\section*{Total spin under a laser pulse}

I want the equation of motion of the total spin in a Co/Pt stack during a pulse, and a lower bound on the time a given spin loss takes.

\subsection*{Premises and conventions}

The electron charge is $-e$ with $e>0$. Spin $\mathbf s=\boldsymbol\sigma/2$ and orbital angular momentum $\mathbf l$ are dimensionless, so that $[s_i,s_j]=i\epsilon_{ijk}s_k$ and $[l_i,l_j]=i\epsilon_{ijk}l_k$, with repeated indexes summed. With $g=2$ the spin moment is $-2\mu_B\langle\mathbf S\rangle$.

I take a finite sample with fixed nuclei and no static magnetic field. The two-component Kohn--Sham orbitals evolve under
\begin{equation}
h(t)=\frac{p^2}{2m}+v(\mathbf r,t)+e\,\mathbf E(t)\cdot\mathbf r+\boldsymbol\sigma\cdot\mathbf b(\mathbf r,t)+h_{\rm so}.
\label{eq:h}
\end{equation}
Here $v$ collects the lattice, Hartree and scalar exchange-correlation potentials. The light enters in the electric-dipole approximation: $\mathbf E$ is uniform and there is no Zeeman term. I leave out the spin-orbit term generated by the laser field itself.

The field $\mathbf b=\delta E_{\rm xc}/\delta\mathbf M$ is an energy, where $\mathbf M(\mathbf r)$ is the density of $\boldsymbol\sigma$. The functional $E_{\rm xc}[n,\mathbf M]$ is adiabatic and unchanged when $\mathbf M$ is rotated by the same angle at all points.

For the spin-orbit operator I use atomic shells, labelled $a$, which are orthonormal and mutually orthogonal:
\begin{equation}
h_{\rm so}=\sum_a\xi_a\,\mathbf l_a\cdot\mathbf s .
\label{eq:hso}
\end{equation}
The operator $\mathbf l_a$ acts within shell $a$, about its own nucleus, and gives zero on states orthogonal to that shell.

\subsection*{Step 1: the equation of motion}

Let $\rho$ be the one-body density matrix of the occupied orbitals. It obeys $\dot\rho=-(i/\hbar)[h,\rho]$. For a one-body operator $A$ without explicit time dependence, cyclic invariance of the trace gives
\begin{equation}
\frac{d}{dt}{\rm Tr}(\rho A)=-\frac{i}{\hbar}{\rm Tr}\big([h,\rho]A\big)=\frac{i}{\hbar}{\rm Tr}\big(\rho[h,A]\big).
\label{eq:eom}
\end{equation}
I set $A=\mathbf s$, so that $\langle\mathbf S\rangle={\rm Tr}(\rho\,\mathbf s)=\tfrac12\int\mathbf M\,d^3r$. The first three terms of \eqref{eq:h} contain no spin operator and commute with $\mathbf s$. The lattice and the light therefore exert no direct torque on the total spin. Two terms remain, $\boldsymbol\sigma\cdot\mathbf b$ and $h_{\rm so}$.

\subsection*{Step 2: the exchange-correlation torque vanishes}

From $[\sigma_i,\sigma_j]=2i\epsilon_{ijk}\sigma_k$ I get
\begin{equation}
\frac{i}{\hbar}\Big[\mathbf b\cdot\boldsymbol\sigma,\frac{\sigma_j}{2}\Big]
=-\frac1\hbar\,\epsilon_{ijk}b_i\sigma_k=\frac1\hbar(\mathbf b\times\boldsymbol\sigma)_j .
\end{equation}
Its expectation value is $\hbar^{-1}\int\mathbf b\times\mathbf M\,d^3r$. To evaluate this integral I rotate the spin density by a small uniform angle $\boldsymbol\varphi$, which changes it by $\delta\mathbf M=\boldsymbol\varphi\times\mathbf M$. The energy is invariant, hence
\begin{equation}
0=\delta E_{\rm xc}=\int\mathbf b\cdot(\boldsymbol\varphi\times\mathbf M)\,d^3r
=\boldsymbol\varphi\cdot\int\mathbf M\times\mathbf b\,d^3r .
\end{equation}
Since $\boldsymbol\varphi$ is arbitrary, the integral is zero. This is the zero-torque condition. It concerns the integral over the sample; the integrand may differ from zero at a point. What is left of \eqref{eq:eom} is
\begin{equation}
\frac{d\langle\mathbf S\rangle}{dt}=\frac{i}{\hbar}\big\langle[h_{\rm so},\mathbf S]\big\rangle .
\label{eq:general}
\end{equation}

If all $\xi_a$ vanish, the total spin is constant, whatever the pulse. The spin of a region, say the Co layers, can still change. Its change is then equal and opposite to that of the rest of the sample, because the sum is fixed. So a falling Co moment does not by itself show that total spin has been lost.

\subsection*{Step 3: the atomic spin-orbit torque}

For one shell, $\mathbf l_a$ commutes with $\mathbf s$, and
\begin{equation}
[\mathbf l_a\cdot\mathbf s,s_j]=l_{a,i}[s_i,s_j]=i\epsilon_{ijk}l_{a,i}s_k=-i(\mathbf l_a\times\mathbf s)_j .
\end{equation}
The last sign comes from $(\mathbf l_a\times\mathbf s)_j=\epsilon_{jik}l_{a,i}s_k=-\epsilon_{ijk}l_{a,i}s_k$. Multiplying by $i\xi_a/\hbar$ and summing over shells, I find
\begin{equation}
\boxed{\;\frac{d\langle\mathbf S\rangle}{dt}=\sum_a\frac{\xi_a}{\hbar}\,{\rm Tr}\big(\rho\,\mathbf l_a\times\mathbf s\big)\;}
\label{eq:torque}
\end{equation}
The cross product is formed electron by electron and then summed. It is not the cross product of the total $\mathbf L$ and the total $\mathbf S$.

\subsection*{Step 4: where the angular momentum goes}

Let $\mathbf L=\sum_a\mathbf l_a$ be the orbital angular momentum held in the shells. The same algebra with the roles exchanged gives
\begin{equation}
\frac{i}{\hbar}\,\xi_a[\mathbf l_a\cdot\mathbf s,\mathbf l_a]=\frac{\xi_a}{\hbar}\,\mathbf s\times\mathbf l_a=-\frac{\xi_a}{\hbar}\,\mathbf l_a\times\mathbf s .
\end{equation}
Operators of different shells commute because the shells are orthogonal. With $h_0=h-h_{\rm so}$,
\begin{equation}
\frac{d\langle\mathbf L\rangle}{dt}=-\frac{d\langle\mathbf S\rangle}{dt}+\mathbf D,\qquad
\mathbf D=\frac{i}{\hbar}\big\langle[h_0,\mathbf L]\big\rangle .
\end{equation}
Spin-orbit coupling thus moves angular momentum between $\mathbf S$ and $\mathbf L$ and leaves their sum alone. The lattice potential and the light enter the balance through $\mathbf D$, that is, through the orbital equation. They influence the spin indirectly, by changing the $\rho$ that stands in \eqref{eq:torque}.

\subsection*{Step 5: a bound on the rate}

I pick a fixed axis, call it $z$, and write $t_a=(\mathbf l_a\times\mathbf s)_z$. With ladder operators,
\begin{equation}
t_a=l_xs_y-l_ys_x=\frac{i}{2}\,(l_+s_--l_-s_+).
\end{equation}
This couples $|m,\uparrow\rangle$ to $|m+1,\downarrow\rangle$ and to no other state. Each such pair gives a $2\times2$ block with zero diagonal and the eigenvalues
\begin{equation}
\pm\tfrac12\sqrt{l(l+1)-m(m+1)} .
\end{equation}
The two unpaired states, $|l,\uparrow\rangle$ and $|-l,\downarrow\rangle$, have eigenvalue zero. For integer $m$ the product $m(m+1)$ is smallest, namely zero, at $m=0$ and $m=-1$. The largest eigenvalue is therefore
\begin{equation}
\tau_l=\tfrac12\sqrt{l(l+1)},\qquad \tau_2=\frac{\sqrt6}{2}.
\end{equation}

The eigenvalues come in pairs of opposite sign, so the trace of $t_a$ over the shell is zero and a filled shell exerts no torque. Let $\rho_a$ be the part of $\rho$ within shell $a$. Its eigenvalues lie between 0 and 1, so $1-\rho_a$ is non-negative there, and its trace is the number of holes $h_a$. Then
\begin{equation}
|{\rm Tr}(\rho_at_a)|=|{\rm Tr}[(1-\rho_a)t_a]|\le\tau_{l_a}h_a .
\end{equation}
Equality is reached at an instant when a shell has a single hole and that hole occupies an eigenvector with eigenvalue $\pm\tau_l$.

Suppose that $h_a(t)\le H_a$ throughout the pulse. Inserting the bound into \eqref{eq:torque} gives
\begin{equation}
\Big|\frac{d\langle S_z\rangle}{dt}\Big|\le\Gamma,\qquad
\Gamma=\frac1\hbar\sum_a\xi_a\tau_{l_a}H_a .
\end{equation}
Integration over time yields
\begin{equation}
t\ge\frac{|\Delta\langle S_z\rangle|}{\Gamma}.
\label{eq:time}
\end{equation}
For a single shell this reads
\begin{equation}
t\ge\frac{\hbar}{\xi}\,\frac{|\Delta\langle S_z\rangle|}{\tau_lH}.
\end{equation}
The unit of time is $\hbar/\xi$, and the second factor depends on the spin change and the holes. That factor can be smaller than one, so $\hbar/\xi$ alone is not a lower bound.

\subsection*{Numerical illustration: a model Co/Pt multilayer}

I model the stack with equal numbers of Co and Pt atoms and count per Co--Pt pair, with one $d$ shell on each atom. All parameters are assumed:
\begin{itemize}
\item couplings $\xi_{\rm Pt}=$ 0.5 eV and $\xi_{\rm Co}=$ 0.08 eV;
\item hole caps $H_{\rm Pt}=$ 1.5 and $H_{\rm Co}=$ 2.5;
\item an initial spin $|\langle S_z\rangle|=$ 1 per pair, which is a spin moment of 2.0 $\mu_B$.
\end{itemize}

The unit of time set by Pt is $\hbar/\xi_{\rm Pt}=$ 1.32 fs. The rate bound is
\begin{equation}
\Gamma=\frac{\tau_2}{\hbar}\,\big(\xi_{\rm Pt}H_{\rm Pt}+\xi_{\rm Co}H_{\rm Co}\big),
\end{equation}
which comes to 1.77 fs$^{-1}$ per pair. Pt supplies 79\% of it.

For a loss of 50\% of the total spin, \eqref{eq:time} requires at least 0.283 fs. This is shorter than $\hbar/\xi_{\rm Pt}$, in line with the factor found above. With the Pt coupling switched off, the bound for the same loss rises to 1.34 fs.

The lower bound on the time levels off at its Co-only value for weak Pt coupling and falls once Pt supplies most of $\Gamma$, beyond $\xi_{\rm Pt}=$ 0.133 eV; it lies below $\hbar/\xi_{\rm Pt}$ over the whole range shown. Both times are plotted against $\xi_{\rm Pt}$ for a loss of 50\% of an initial spin of 1 per pair, with $\xi_{\rm Co}=$ 0.08 eV, $H_{\rm Pt}=$ 1.5 and $H_{\rm Co}=$ 2.5 held fixed.

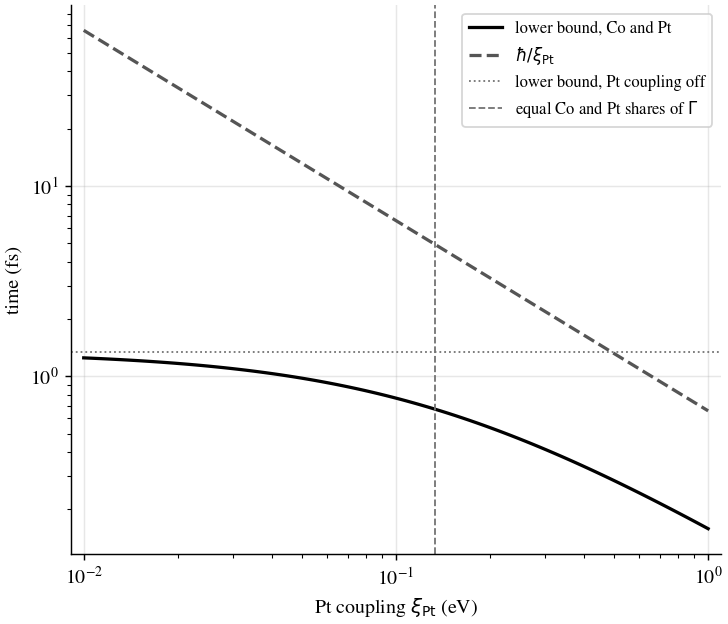

If the loss is spread over an assumed 50 fs, the mean torque along $z$ is 0.57\% of the largest value that the bound allows. In this model, then, the bound permits such a loss with a mean torque far below the ceiling.